# Activation energy at constant pressure and at constant volume

**Lecturer:** Take a model memory oxide in which charged oxygen vacancies hop between equivalent sites. The oxide is isotropic, its composition is fixed, and the pressure $p$ is hydrostatic. A vacancy jumps to one given neighbouring site at the rate

$$k=\frac{k_BT}{h}\,e^{-\Delta G^\ddagger/k_BT},$$

with transmission coefficient one. Activation quantities are saddle minus well, per vacancy, with the reaction coordinate left out at the saddle. They obey

$$d\Delta G^\ddagger=-\Delta S^\ddagger\,dT+\Delta V^\ddagger\,dp,\qquad \Delta H^\ddagger=\Delta G^\ddagger+T\Delta S^\ddagger .$$

The two activation energies are defined by

$$E_p=k_BT^2\left(\frac{\partial\ln k}{\partial T}\right)_p,\qquad E_V=k_BT^2\left(\frac{\partial\ln k}{\partial T}\right)_V ,$$

where $V$ is the volume of the oxide.

## Problem 1: What do the slopes of the rate measure?

*Express $E_p$ and $(\partial\ln k/\partial p)_T$ through activation quantities.*

**Student:** Isn't $E_p$ simply $\Delta H^\ddagger$?

**Lecturer:** The prefactor contributes too. Write $\ln k=\ln(k_BT/h)-\Delta G^\ddagger/k_BT$. The Gibbs–Helmholtz relation $[\partial(\Delta G^\ddagger/T)/\partial T]_p=-\Delta H^\ddagger/T^2$ gives

$$\left(\frac{\partial\ln k}{\partial T}\right)_p=\frac1T+\frac{\Delta H^\ddagger}{k_BT^2},\qquad E_p=\Delta H^\ddagger+k_BT .$$

The prefactor does not depend on pressure, so

$$\left(\frac{\partial\ln k}{\partial p}\right)_T=-\frac{\Delta V^\ddagger}{k_BT}.$$

A positive activation volume means that pressure slows the hop.

## Problem 2: How fast must the pressure rise?

*The oxide is heated at constant volume. Find $(\partial p/\partial T)_V$ from*

$$\alpha_p=\frac1V\left(\frac{\partial V}{\partial T}\right)_p,\qquad \kappa_T=-\frac1V\left(\frac{\partial V}{\partial p}\right)_T .$$

**Student:** Should these be the expansivity and compressibility of the saddle configuration?

**Lecturer:** The constraint fixes the volume of the oxide, so they belong to the oxide. Its equation of state $V(T,p)$ gives

$$d\ln V=\alpha_p\,dT-\kappa_T\,dp .$$

Setting $d\ln V=0$ yields

$$\left(\frac{\partial p}{\partial T}\right)_V=\frac{\alpha_p}{\kappa_T}\equiv b .$$

## Problem 3: How do the two activation energies differ?

*Derive $E_V$ from $E_p$, and interpret the difference.*

**Lecturer:** Along a path of constant volume, $k$ changes through both $T$ and $p$:

$$\left(\frac{\partial\ln k}{\partial T}\right)_V=\left(\frac{\partial\ln k}{\partial T}\right)_p+\left(\frac{\partial\ln k}{\partial p}\right)_T\left(\frac{\partial p}{\partial T}\right)_V .$$

Multiply by $k_BT^2$ and insert the results of Problems 1 and 2:

$$\boxed{E_V=E_p-T\,\frac{\alpha_p}{\kappa_T}\,\Delta V^\ddagger}$$

**Student:** I expected $E_p-p\,\Delta V^\ddagger$, because enthalpy and energy differ by $pV$.

**Lecturer:** That subtraction turns $\Delta H^\ddagger$ into $\Delta U^\ddagger=\Delta H^\ddagger-p\Delta V^\ddagger$. But $\Delta U^\ddagger$ is still an energy difference at constant pressure, and the oxide expands by $\Delta V^\ddagger$ when the vacancy reaches the saddle. The energy of that expansion must come off as well. For the oxide,

$$\left(\frac{\partial U}{\partial V}\right)_T=T\left(\frac{\partial p}{\partial T}\right)_V-p=Tb-p .$$

Hence

$$E_V-k_BT=\Delta H^\ddagger-Tb\,\Delta V^\ddagger=\Delta U^\ddagger-\Delta V^\ddagger\left(\frac{\partial U}{\partial V}\right)_T .$$

To first order in $\Delta V^\ddagger$, the right-hand side is the activation energy with the volume restored. At $p=0$ your correction vanishes, while $Tb\,\Delta V^\ddagger$ remains.

## Problem 4: Does the activation enthalpy depend on pressure?

*Find $(\partial\Delta H^\ddagger/\partial p)_T$.*

**Student:** From $\Delta H^\ddagger=\Delta U^\ddagger+p\Delta V^\ddagger$ I would say $\Delta V^\ddagger$.

**Lecturer:** That holds $\Delta U^\ddagger$ and $\Delta V^\ddagger$ fixed, and both can change with pressure. Start from $\Delta H^\ddagger=\Delta G^\ddagger+T\Delta S^\ddagger$ instead:

$$\left(\frac{\partial\Delta H^\ddagger}{\partial p}\right)_T=\Delta V^\ddagger+T\left(\frac{\partial\Delta S^\ddagger}{\partial p}\right)_T .$$

The mixed second derivatives of $\Delta G^\ddagger$ are equal, which is the Maxwell relation

$$\left(\frac{\partial\Delta S^\ddagger}{\partial p}\right)_T=-\left(\frac{\partial\Delta V^\ddagger}{\partial T}\right)_p .$$

Therefore

$$\left(\frac{\partial\Delta H^\ddagger}{\partial p}\right)_T=\Delta V^\ddagger-T\left(\frac{\partial\Delta V^\ddagger}{\partial T}\right)_p .$$

Your answer follows if $\Delta V^\ddagger$ is independent of temperature at constant pressure. Since $E_p=\Delta H^\ddagger+k_BT$, the same expression gives $(\partial E_p/\partial p)_T$.

## Problem 5: Does conductivity give the same answer?

*The number of mobile vacancies is fixed, and they are dilute and independent. Find the activation energies obtained from $\ln(\sigma T)$, where $\sigma$ is the ionic conductivity.*

**Student:** Conductivity also contains the vacancy density and the jump length. Doesn't thermal expansion spoil the formula?

**Lecturer:** Let us include it. The Nernst–Einstein relation is $\sigma=nq^2D/k_BT$, with density $n$, charge $q$ and diffusion coefficient $D=g\,d^2k$. Here $d$ is the jump length and $g$ a geometric constant. Uniform scaling gives $n\propto V^{-1}$ and $d^2\propto V^{2/3}$, so

$$\sigma T=C\,V^{-1/3}k,$$

with $C$ constant. The slopes at constant pressure and at constant temperature become

$$E_p^{\sigma}=k_BT^2\left(\frac{\partial\ln(\sigma T)}{\partial T}\right)_p=E_p-\frac{\alpha_pk_BT^2}{3},$$

$$\Delta V^{\sigma}=-k_BT\left(\frac{\partial\ln(\sigma T)}{\partial p}\right)_T=\Delta V^\ddagger-\frac{\kappa_Tk_BT}{3}.$$

Now apply the chain rule of Problem 3 to $\ln(\sigma T)$:

$$E_V^{\sigma}=E_p^{\sigma}-T\frac{\alpha_p}{\kappa_T}\Delta V^{\sigma}=E_p-T\frac{\alpha_p}{\kappa_T}\Delta V^\ddagger=E_V .$$

The two expansion terms cancel. At constant volume, the conductivity and the hop rate have the same activation energy. The condition is that $E_p^\sigma$ is paired with $\Delta V^\sigma$, or $E_p$ with $\Delta V^\ddagger$.

## Problem 6: Heating the memory oxide

*The oxide is heated from $T_0$ = 600 K to $T_1$ = 700 K, once at the initial pressure and once at the initial volume. Find $E_p$ and $E_V$ at $T_0$, and the ratio of the two conductivities at $T_1$.*

**Lecturer:** All material parameters here are assumed, and they are constant over the range:

| Assumed parameter | Value |
|---|---|
| $\alpha_p$ | 3 × 10⁻⁵ K$^{-1}$ |
| $\kappa_T$ | 0.005 GPa$^{-1}$ |
| $\Delta V^\ddagger$ | 7 Å$^3$ |
| $\Delta H^\ddagger$ at the initial pressure, $H_0$ | 1.0 eV |

The activation entropy at the initial pressure is also taken as constant. Problem 2 gives $b$ = 6 MPa/K. At $T_0$,

- $E_p=H_0+k_BT_0$ = 1.05 eV;
- $T_0b\,\Delta V^\ddagger$ = 0.157 eV;
- $E_V=E_p-T_0b\,\Delta V^\ddagger$ = 0.894 eV.

**Student:** The activation energy is lower at constant volume. So the vacancies move faster there?

**Lecturer:** Both paths start from the same state, and hence from the same rate. A lower activation energy means a smaller relative increase on heating. At constant volume the pressure rises by $b(T_1-T_0)$ = 0.600 GPa, and this raises $\Delta G^\ddagger$ by $b(T_1-T_0)\Delta V^\ddagger$ relative to the constant-pressure path. At $T_1$ the hop rates therefore obey

$$\frac{k_V}{k_p}=\exp\left[-\frac{b\,\Delta V^\ddagger(T_1-T_0)}{k_BT_1}\right].$$

**Student:** But Problem 4 says that $\Delta H^\ddagger$ grows as the pressure rises. Doesn't that change $E_V$ along the way?

**Lecturer:** With constant $\Delta V^\ddagger$, the enthalpy on the constant-volume path is $\Delta H^\ddagger=H_0+b(T-T_0)\Delta V^\ddagger$. Insert it into the boxed result:

$$E_V=H_0+b(T-T_0)\Delta V^\ddagger+k_BT-Tb\,\Delta V^\ddagger=H_0-bT_0\Delta V^\ddagger+k_BT .$$

The growing enthalpy cancels the growing part of the correction. What remains is the $k_BT$ from the prefactor.

**Student:** And the conductivity ratio?

**Lecturer:** On the constant-pressure path the volume grows by the factor $e^{\alpha_p(T_1-T_0)}$. With $\sigma T=CV^{-1/3}k$ and equal final temperatures,

$$\frac{\sigma_V}{\sigma_p}=\exp\left[-\frac{b\,\Delta V^\ddagger(T_1-T_0)}{k_BT_1}+\frac{\alpha_p(T_1-T_0)}{3}\right].$$

For the model oxide this ratio is 0.648. The oxide held at constant volume conducts less at $T_1$, although its activation energy is lower.

How do the two conductivities separate as the oxide is heated? The plot shows each one relative to the common initial value $\sigma_0$ at $T_0$ = 600 K, with the parameters of the table held fixed. Both rise with temperature, but the constant-volume curve is less steep and falls steadily further behind.

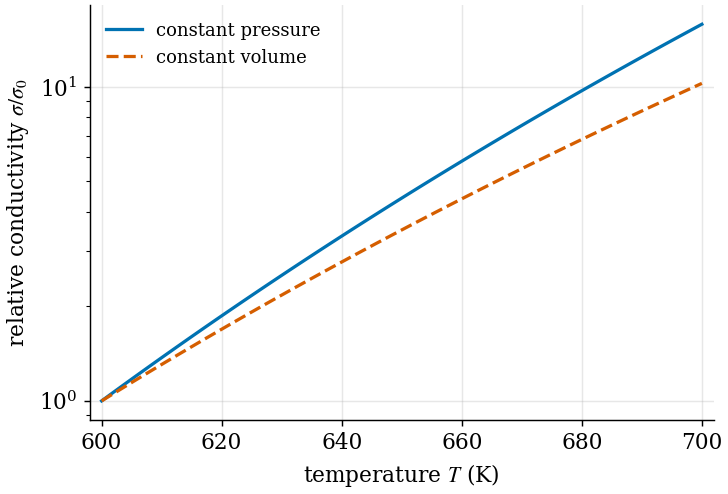

